# Hydrogen build-up at the interface during steam oxidation

Steam oxidation of silicon follows the overall reaction

$$\mathrm{Si + 2H_2O \rightarrow SiO_2 + 2H_2}.$$

Water enters through the oxide, and the hydrogen it leaves behind must go out through the same oxide. The aim is to find the hydrogen pressure at the silicon interface, its upper bound, and the way oxide thickness enters.

## Premises and conventions

The coordinate $z$ runs from the outer oxide surface, $z=0$, to the silicon interface, $z=x$. Subscripts $w$ and $h$ denote $\mathrm{H_2O}$ and $\mathrm{H_2}$. A flux $J$ counts molecules per area and time, and it is positive toward the silicon.

1. The oxide is planar and uniform, at one temperature.
2. The state is steady. The thickness $x$ is a fixed parameter at the instant considered, and accumulation of dissolved gas is set to zero, including the gas taken up by newly formed oxide.
3. Water and hydrogen dissolve and move as molecules, without reacting inside the oxide.
4. Henry's law holds for each gas: $C_i=S_ip_i$, with a constant solubility coefficient $S_i$. Inside the oxide, $p_i(z)$ means the pressure of ideal gas that would be in equilibrium with the local concentration $C_i(z)$.
5. Fick's law holds for each gas, with a constant diffusivity $D_i$ and no coupling between the two gases.
6. The outer surface is in equilibrium with the adjacent gas: $p_w(0)=p_{w0}$ and $p_h(0)=p_{h0}$.
7. At the interface, water is consumed and hydrogen released by the reaction above alone. All released hydrogen leaves through the oxide.

The interface pressures are written $p_{wi}=p_w(x)$ and $p_{hi}=p_h(x)$.

## Step 1: write the fluxes with pressures

**Stop and predict.** Fick's law contains concentrations. Which combination of $D_i$ and $S_i$ appears when it is rewritten with pressures?

**Check.** Insert Henry's law into Fick's law:

$$J_i=-D_i\frac{dC_i}{dz}=-D_iS_i\frac{dp_i}{dz}.$$

The constant $S_i$ passes through the derivative. Define the permeability $Q_i=D_iS_i$, which gives

$$J_i=-Q_i\frac{dp_i}{dz}. \tag{1}$$

The permeability counts molecules per length, time and pressure.

## Step 2: use the steady state

Consider a thin slice of oxide. By premises 2 and 3 it neither stores, creates nor destroys either gas. What enters one face must leave the other, so

$$\frac{dJ_w}{dz}=0,\qquad \frac{dJ_h}{dz}=0.$$

Each flux is therefore constant across the oxide. With constant $Q_i$, equation (1) then makes each pressure profile a straight line. Integrating from $0$ to $x$ gives

$$J_w=\frac{Q_w(p_{w0}-p_{wi})}{x},\qquad
J_h=-\frac{Q_h(p_{hi}-p_{h0})}{x}. \tag{2}$$

## Step 3: couple the two gases

**Stop and predict.** The reaction equation contains the coefficient 2 twice. Does a factor of 2 survive in the relation between $J_w$ and $J_h$?

**Check.** Let the reaction, as written, proceed $r$ times per area and time. It consumes $2r$ water molecules and releases $2r$ hydrogen molecules. Water arrives in the positive direction and hydrogen leaves in the negative direction:

$$J_w=2r,\qquad J_h=-2r.$$

The factor cancels when the equations are added:

$$J_w+J_h=0. \tag{3}$$

This also expresses conservation of hydrogen atoms, because each of the two molecules carries two of them.

## Step 4: find the conserved combination

**Stop and predict.** Put equation (1) into equation (3). Which weighted sum of pressures cannot change with depth?

**Check.** Substitution gives

$$-Q_w\frac{dp_w}{dz}-Q_h\frac{dp_h}{dz}=0.$$

Since both permeabilities are constant, this is

$$\frac{d}{dz}\left(Q_wp_w+Q_hp_h\right)=0,$$

and hence

$$\boxed{Q_wp_w(z)+Q_hp_h(z)=Q_wp_{w0}+Q_hp_{h0}}. \tag{4}$$

The outer surface fixes the value of the constant.

## Step 5: evaluate the interface pressure

Set $z=x$ in equation (4):

$$Q_wp_{wi}+Q_hp_{hi}=Q_wp_{w0}+Q_hp_{h0}.$$

Move the water term to the right and divide by $Q_h$:

$$\boxed{p_{hi}=p_{h0}+\frac{Q_w}{Q_h}(p_{w0}-p_{wi})}. \tag{5}$$

During net oxidation $J_w>0$, so equation (2) requires $p_{wi}<p_{w0}$. Equation (5) then requires $p_{hi}>p_{h0}$. The hydrogen pressure must rise toward the silicon to drive hydrogen outward.

**Stop and predict.** One molecule of hydrogen replaces one molecule of water. Is $p_w+p_h$ therefore the same at both faces of the oxide?

**Check.** Subtract the outer sum from the interface sum and use equation (5):

$$(p_{wi}+p_{hi})-(p_{w0}+p_{h0})
=\left(\frac{Q_w}{Q_h}-1\right)(p_{w0}-p_{wi}).$$

During net oxidation this vanishes if and only if $Q_w=Q_h$. Equal and opposite fluxes fix the permeability-weighted sum, not the plain sum. If hydrogen is the more permeable gas, its pressure rises by less than the water pressure falls.

## Step 6: obtain the ceiling

**Stop and predict.** Equation (5) still contains the unknown $p_{wi}$. Which physical limit on $p_{wi}$ gives the largest possible $p_{hi}$?

**Check.** A concentration cannot be negative, so $p_{wi}\ge0$. Since $p_{wi}$ enters equation (5) with a negative coefficient,

$$\boxed{p_{hi}\le p_{h,\max}=p_{h0}+\frac{Q_wp_{w0}}{Q_h}}. \tag{6}$$

Equality requires $p_{wi}=0$. Neither $x$ nor a reaction rate was used, so at fixed outer pressures and permeabilities the ceiling is independent of thickness. The actual interface pressure can still depend on thickness through $p_{wi}$.

## Step 7: see how thickness enters

Finding $p_{wi}$ takes one more premise. Let the interface consume water at a first-order rate, with the reverse reaction set to zero:

$$J_w=kp_{wi},\qquad k>0.$$

Here $k$ counts water molecules per area, time and pressure. Equate this rate to the diffusion flux in equation (2):

$$\frac{Q_w(p_{w0}-p_{wi})}{x}=kp_{wi}.$$

Multiply by $x/Q_w$ and define $\beta=kx/Q_w$. Then $p_{w0}-p_{wi}=\beta p_{wi}$, so

$$p_{wi}=\frac{p_{w0}}{1+\beta}. \tag{7}$$

The water pressure drop is $p_{w0}-p_{wi}=p_{w0}\beta/(1+\beta)$. Equation (5) becomes

$$p_{hi}=p_{h0}+\frac{Q_wp_{w0}}{Q_h}\,\frac{\beta}{1+\beta}. \tag{8}$$

**Stop and predict.** What does equation (8) give for a very thin oxide, and what does it give for a very thick one?

**Check.** As $x\to0$, $\beta\to0$ and the hydrogen excess vanishes. Its initial slope with thickness is $kp_{w0}/Q_h$. As $x\to\infty$, $\beta/(1+\beta)\to1$ and $p_{hi}$ approaches the ceiling (6). Between these limits the excess rises steadily, because

$$\frac{d}{d\beta}\left(\frac{\beta}{1+\beta}\right)=\frac{1}{(1+\beta)^2}>0.$$

Half of the ceiling excess is reached at $\beta=1$, that is, at $x_{1/2}=Q_w/k$.

## Step 8: follow the hydrogen-to-water ratio

In selective $\mathrm{H_2O}$–$\mathrm{H_2}$ oxidation the supplied gas contains hydrogen, so $p_{h0}>0$. Define the ratios $\rho_0=p_{h0}/p_{w0}$ at the outer surface and $\rho_i=p_{hi}/p_{wi}$ at the interface.

**Stop and predict.** Two changes raise this ratio at the interface. What are they?

**Check.** Water is depleted and hydrogen builds up. To separate their effects, define

$$\lambda=\frac{Q_wp_{w0}}{Q_hp_{h0}}.$$

Equation (8) reads $p_{hi}/p_{h0}=1+\lambda\beta/(1+\beta)$, and equation (7) gives $p_{w0}/p_{wi}=1+\beta$. Their product is

$$\frac{\rho_i}{\rho_0}=(1+\beta)\left(1+\frac{\lambda\beta}{1+\beta}\right)=1+\beta+\lambda\beta. \tag{9}$$

The term $\beta$ is the increase that water depletion would cause at fixed hydrogen pressure. The term $\lambda\beta$ is the further increase due to hydrogen build-up.

## Numerical illustration: selective oxidation through a thin oxide

Take a model oxide of thickness 5 nm at 850 °C. The gas at its outer surface has $p_{w0}=$ 10000 Pa and $p_{h0}=$ 90000 Pa. The following transport and rate parameters are assumed for the model at this temperature:

| Assumed parameter | Value | Unit |
|---|---:|---|
| $Q_w$ | 10⁵ | molecules cm⁻¹ s⁻¹ Pa⁻¹ |
| $Q_h$ | 2 × 10⁷ | molecules cm⁻¹ s⁻¹ Pa⁻¹ |
| $k$ | 10⁹ | molecules cm⁻² s⁻¹ Pa⁻¹ |

**Stop and predict.** Compare $x$ with $x_{1/2}=Q_w/k$. Will the interface be above or below half of the ceiling excess?

**Check.** The half-ceiling thickness is 1000 nm. The oxide is thinner than this, so the hydrogen excess is below half of its ceiling value. The dimensionless thickness is $\beta=$ 0.00500, and equations (5) to (8) give:

| Result of the model | Value in Pa |
|---|---:|
| Interface water pressure $p_{wi}$ | 9950.2 |
| Hydrogen excess $p_{hi}-p_{h0}$ | 0.249 |
| Interface hydrogen pressure $p_{hi}$ | 90000.25 |
| Ceiling excess $Q_wp_{w0}/Q_h$ | 50 |
| Ceiling $p_{h,\max}$ | 90050.0 |

The inward water flux is 9.95 × 10¹² molecules cm⁻² s⁻¹, and the outward hydrogen flux has the same magnitude. The hydrogen excess is a fraction 0.00498 of its ceiling value.

The plot below shows the hydrogen excess $p_{hi}-p_{h0}$ against oxide thickness, with $p_{w0}$ held at 10000 Pa and $Q_w$, $Q_h$ and $k$ at their assumed values. A thin oxide follows the initial slope, $kp_{w0}x/Q_h$, while a thick one approaches the ceiling excess. The two limits cross at $x_{1/2}=$ 1000 nm, where the full result is half of the ceiling excess.

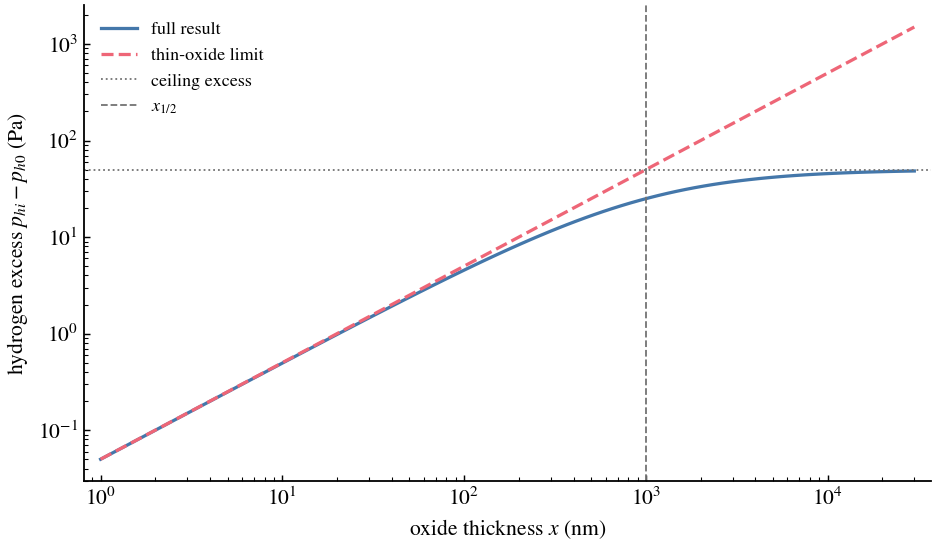

The hydrogen-to-water ratio rises from 9.000 at the outer surface to 9.045 at the interface. In equation (9), water depletion contributes $\beta=$ 0.00500 to the relative increase, and hydrogen build-up contributes $\lambda\beta=$ 2.78 × 10⁻⁶. In this model, water depletion is therefore the larger cause of the change in ratio.